# Normal modes of a positive quadratic Hamiltonian

**Student:** I have $H=\tfrac12 z^TMz$ with $M$ positive definite. I rotate $M$ to diagonal form and read off the frequencies. Why do more?

**Lecturer:** Try one mode, $H=\tfrac12(ax^2+bp^2)$. Here $M=\mathrm{diag}(a,b)$ is already diagonal. Yet $\dot x=bp$ and $\dot p=-ax$ give $\ddot x=-ab\,x$, so the frequency is $\sqrt{ab}$, while the eigenvalues of $M$ are $a$ and $b$. We need changes of variable that preserve the commutators.

These are the premises:

- $z=(x_1,p_1,\dots,x_N,p_N)^T$ holds Schrödinger position and momentum operators on $L^2(\mathbb R^N)$, scaled so that each has the unit of $\sqrt{\text{action}}$.
- $M$ is constant, real, symmetric and positive definite. Its entries are angular frequencies.
- $[z_a,z_b]=i\hbar J_{ab}$, where $J$ is block diagonal with $N$ blocks $\omega=\begin{pmatrix}0&1\\-1&0\end{pmatrix}$. Hence $J^T=-J$ and $J^2=-1$.

Put $z=Sw$ with $S$ real and invertible. Then $[w_a,w_b]=i\hbar\,(S^{-1}JS^{-T})_{ab}$. This equals $i\hbar J_{ab}$ exactly when $SJS^T=J$. Inverting both sides and using $J^{-1}=-J$ turns the condition into $S^TJS=J$. Such an $S$ is called symplectic.

## Constructing the transformation

**Student:** You now want $S^TMS$ diagonal and $S^TJS=J$ together. Why should one matrix manage both?

**Lecturer:** We build it. Let $M^{1/2}$ be the positive symmetric root of $M$, and define
$$K=M^{1/2}JM^{1/2}.$$
$K$ is real, antisymmetric and invertible. Therefore $-K^2=K^TK$ is symmetric and positive definite. Choose a unit eigenvector $u$ with $-K^2u=\nu^2u$ and $\nu>0$, and set $v=-Ku/\nu$. Then
$$Ku=-\nu v,\qquad Kv=-K^2u/\nu=\nu u .$$
Antisymmetry gives $u^Tv=-u^TKu/\nu=0$, and $v^Tv=u^TK^TKu/\nu^2=1$. So $u,v$ are orthonormal, and $K$ maps their plane to itself.

**Student:** And if two of the $\nu$ coincide?

**Lecturer:** Nothing changes. If $y$ is orthogonal to the plane, then $u^TKy=-(Ku)^Ty=0$, and likewise for $v$. The orthogonal complement is thus invariant, and we repeat the construction there. Distinct values were never assumed.

Collect the vectors as columns of the orthogonal matrix $O=(u_1,v_1,\dots,u_N,v_N)$, and let $D=\mathrm{diag}(\nu_1,\nu_1,\dots,\nu_N,\nu_N)$. Since $u_k^TKv_k=\nu_k$,
$$O^TKO=DJ,\qquad DJ=JD .$$
Now define
$$S=M^{-1/2}\,O\,D^{1/2}.$$
The first requirement follows at once:
$$S^TMS=D^{1/2}O^TO\,D^{1/2}=D .$$
For the second, $J^{-1}=-J$ gives $M^{-1/2}JM^{-1/2}=-K^{-1}$. Hence
$$S^TJS=-D^{1/2}O^TK^{-1}O\,D^{1/2}=-D^{1/2}(DJ)^{-1}D^{1/2}=-J^{-1}=J .$$

**Student:** Must I compute a matrix root to get the frequencies?

**Lecturer:** No. Because $JM=M^{-1/2}KM^{1/2}$, the matrices $JM$ and $K$ are similar. Each block $\nu_k\omega$ has eigenvalues $\pm i\nu_k$. The $\nu_k$ are therefore the moduli of the eigenvalues of $JM$, one for each conjugate pair.

## The energy levels

**Student:** That is matrix algebra. Why does it fix the quantum spectrum?

**Lecturer:** Write $w=(Q_1,P_1,\dots,Q_N,P_N)^T$. Then
$$H=\tfrac12w^TS^TMSw=\sum_k\tfrac{\nu_k}{2}(Q_k^2+P_k^2).$$
With $a_k=(Q_k+iP_k)/\sqrt{2\hbar}$ we have $[a_k,a_l^\dagger]=\delta_{kl}$, and each term equals $\hbar\nu_k(a_k^\dagger a_k+\tfrac12)$.

The exponentials $e^{ic\cdot w}$, with $c$ real, are the same family of operators as the exponentials of real combinations of $z$. They thus inherit irreducibility and strong continuity. By the Stone–von Neumann theorem, the pairs $(Q_k,P_k)$ are unitarily equivalent to Schrödinger pairs. Products of Hermite functions form a complete basis for those, so the full list of levels is
$$E=\sum_{k=1}^N\hbar\nu_k\left(n_k+\tfrac12\right),\qquad n_k=0,1,2,\dots$$

## Two modes in closed form

**Student:** Can I have a formula for $N=2$?

**Lecturer:** Write $M=\begin{pmatrix}A&C\\C^T&B\end{pmatrix}$ with $2\times2$ blocks. Direct multiplication gives $\omega X\omega=-(\mathrm{adj}\,X)^T$ for any $2\times2$ matrix $X$, where $\mathrm{adj}$ is the adjugate. Hence
$$\omega X\omega X^T=-(X\,\mathrm{adj}X)^T=-(\det X)\,1 .$$
The diagonal blocks of $(JM)^2$ are
$$\omega A\omega A+\omega C\omega C^T=-(\det A+\det C)\,1,$$
$$\omega C^T\omega C+\omega B\omega B=-(\det B+\det C)\,1 .$$
The trace of $(JM)^2$ is also $-2(\nu_1^2+\nu_2^2)$, from the eigenvalues. Comparing,
$$\nu_1^2+\nu_2^2=\Delta=\det A+\det B+2\det C .$$
Since $\det J=1$, the product of the eigenvalues of $JM$ gives $\nu_1^2\nu_2^2=\det M$. The two squares are the roots of $t^2-\Delta t+\det M=0$:
$$\nu_{1,2}^2=\tfrac12\left[\Delta\pm\sqrt{\Delta^2-4\det M}\right].$$
The discriminant is $(\nu_1^2-\nu_2^2)^2\ge0$.

## A model H₂O molecule

**Student:** In a Wilson GF problem the coupling can sit in the kinetic energy. Does your formula see it?

**Lecturer:** Take a model H₂O molecule with equal bond lengths $r$, bond angle $\theta$ and small displacements. Use the symmetric stretch and a scaled bend,
$$\sigma_1=(\delta r_1+\delta r_2)/\sqrt2,\qquad \sigma_2=r\,\delta\theta/\sqrt2 .$$
The antisymmetric stretch is odd under exchange of the hydrogens. It has no cross terms with these two, so it separates.

Let $s_{t\alpha}$ be the gradient of $\sigma_t$ with respect to the position of atom $\alpha$, taken at equilibrium. On functions of the internal coordinates, the chain rule makes the atomic momentum $\sum_t s_{t\alpha}\Pi_t$, with $\Pi_t=-i\hbar\,\partial/\partial\sigma_t$. The kinetic energy of our pair is then $\tfrac12\Pi^TG\,\Pi$, with
$$G_{tt'}=\sum_\alpha \frac{s_{t\alpha}\cdot s_{t'\alpha}}{m_\alpha}.$$

Let $e_i$ be the unit vector from O to hydrogen $i$, and $n_i\perp e_i$ the in-plane unit vector that opens the angle. The gradients at hydrogen $i$ are $e_i/\sqrt2$ and $n_i/\sqrt2$. Those at oxygen are $-(e_1+e_2)/\sqrt2$ and $-(n_1+n_2)/\sqrt2$. With $e_1\cdot e_2=\cos\theta$, $n_1\cdot n_2=-\cos\theta$ and $(e_1+e_2)\cdot(n_1+n_2)=-2\sin\theta$,
$$G_{11}=\frac1{m_H}+\frac{1+\cos\theta}{m_O},\quad G_{22}=\frac1{m_H}+\frac{1-\cos\theta}{m_O},\quad G_{12}=-\frac{\sin\theta}{m_O}.$$

Let the potential be $\tfrac12\sigma^TF\sigma$. For any $\lambda>0$ with the unit mass/time, set $x_k=\sqrt\lambda\,\sigma_k$ and $p_k=\Pi_k/\sqrt\lambda$. This preserves the commutators and gives
$$A=\mathrm{diag}(F_{11}/\lambda,\lambda G_{11}),\quad B=\mathrm{diag}(F_{22}/\lambda,\lambda G_{22}),\quad C=\mathrm{diag}(F_{12}/\lambda,\lambda G_{12}).$$
The scale $\lambda$ cancels:
$$\Delta=F_{11}G_{11}+F_{22}G_{22}+2F_{12}G_{12},\qquad \det M=\det F\,\det G .$$

**Student:** Set $F_{12}=0$. Then $\det C=0$, and the coupling has vanished!

**Lecturer:** It has left $\Delta$, but it remains in
$$\det M=F_{11}F_{22}(G_{11}G_{22}-G_{12}^2).$$
$G_{12}$ lowers the product of the squared frequencies at a fixed sum. The larger root rises and the smaller one falls. Moreover, $(\nu_1+\nu_2)^2=\Delta+2\sqrt{\det M}$ decreases, so the zero-point energy drops.

**Student:** Show me numbers.

**Lecturer:** The masses are $m_H=$ 1.008 amu and $m_O=$ 15.999 amu. The assumed model parameters are $\theta=$ 105°, $F_{11}=$ 800 N/m, $F_{22}=$ 150 N/m and $F_{12}=0$. Both force constants are positive, and $G$ is positive definite because the two sets of gradients are linearly independent. So $M$ is positive definite.

The kinetic elements are $G_{11}=$ 1.0384 amu⁻¹, $G_{22}=$ 1.0707 amu⁻¹ and $G_{12}=$ −0.06037 amu⁻¹. The formula gives $\nu_1=$ 7.0757 × 10¹⁴ s⁻¹ and $\nu_2=$ 3.1037 × 10¹⁴ s⁻¹. Dividing energies by $hc$, with $h=2\pi\hbar$ and $c$ the speed of light, gives wavenumbers:

| Quantity (cm⁻¹) | $G_{12}$ set to zero | $G_{12}$ included |
|---|---|---|
| $\hbar\nu_1/hc$ | 3754.92 | 3756.39 |
| $\hbar\nu_2/hc$ | 1651.06 | 1647.71 |
| $\hbar(\nu_1+\nu_2)/2hc$ | 2702.99 | 2702.05 |

For this model, the kinetic coupling lowers the zero-point energy of the two symmetric modes by 0.94 cm⁻¹, to 335.01 meV.

$F_{22}$ is now varied above the model's 150 N/m, and the plot shows the wavenumbers of the two symmetric modes, with the masses, $\theta=$ 105°, $F_{11}=$ 800 N/m and $F_{12}=0$ held fixed. With $G_{12}$ set to zero, the stretch and the bend cross at $F_{22}=$ 776 N/m. With $G_{12}$ included, the larger frequency is pushed up and the smaller one down, so the crossing is avoided.

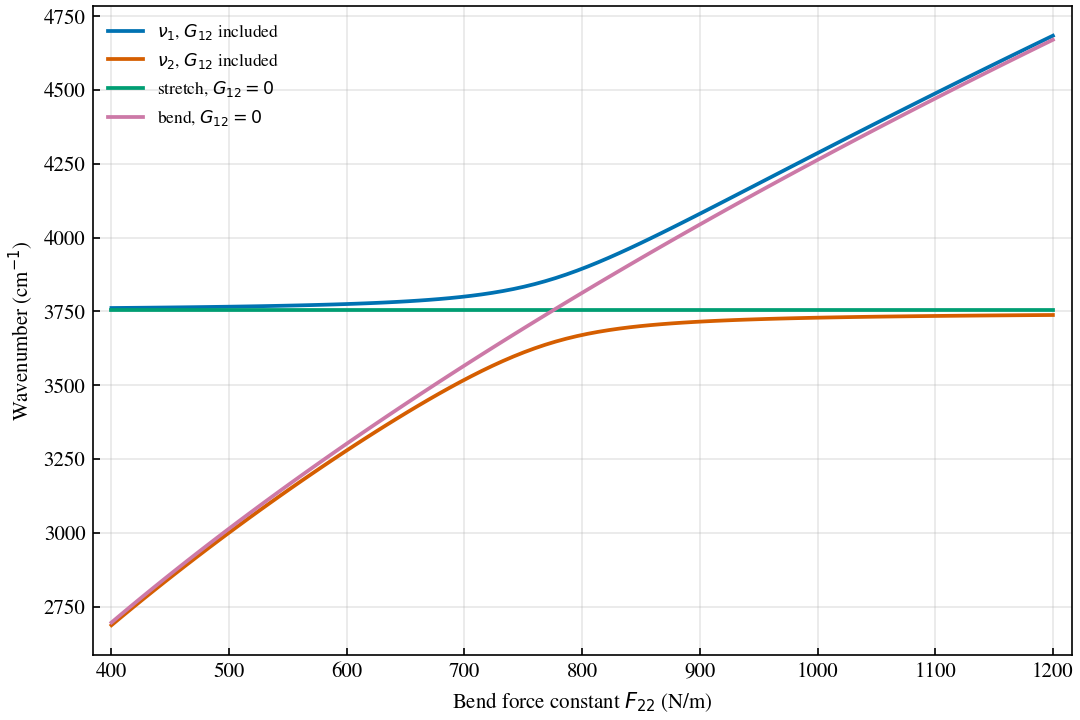

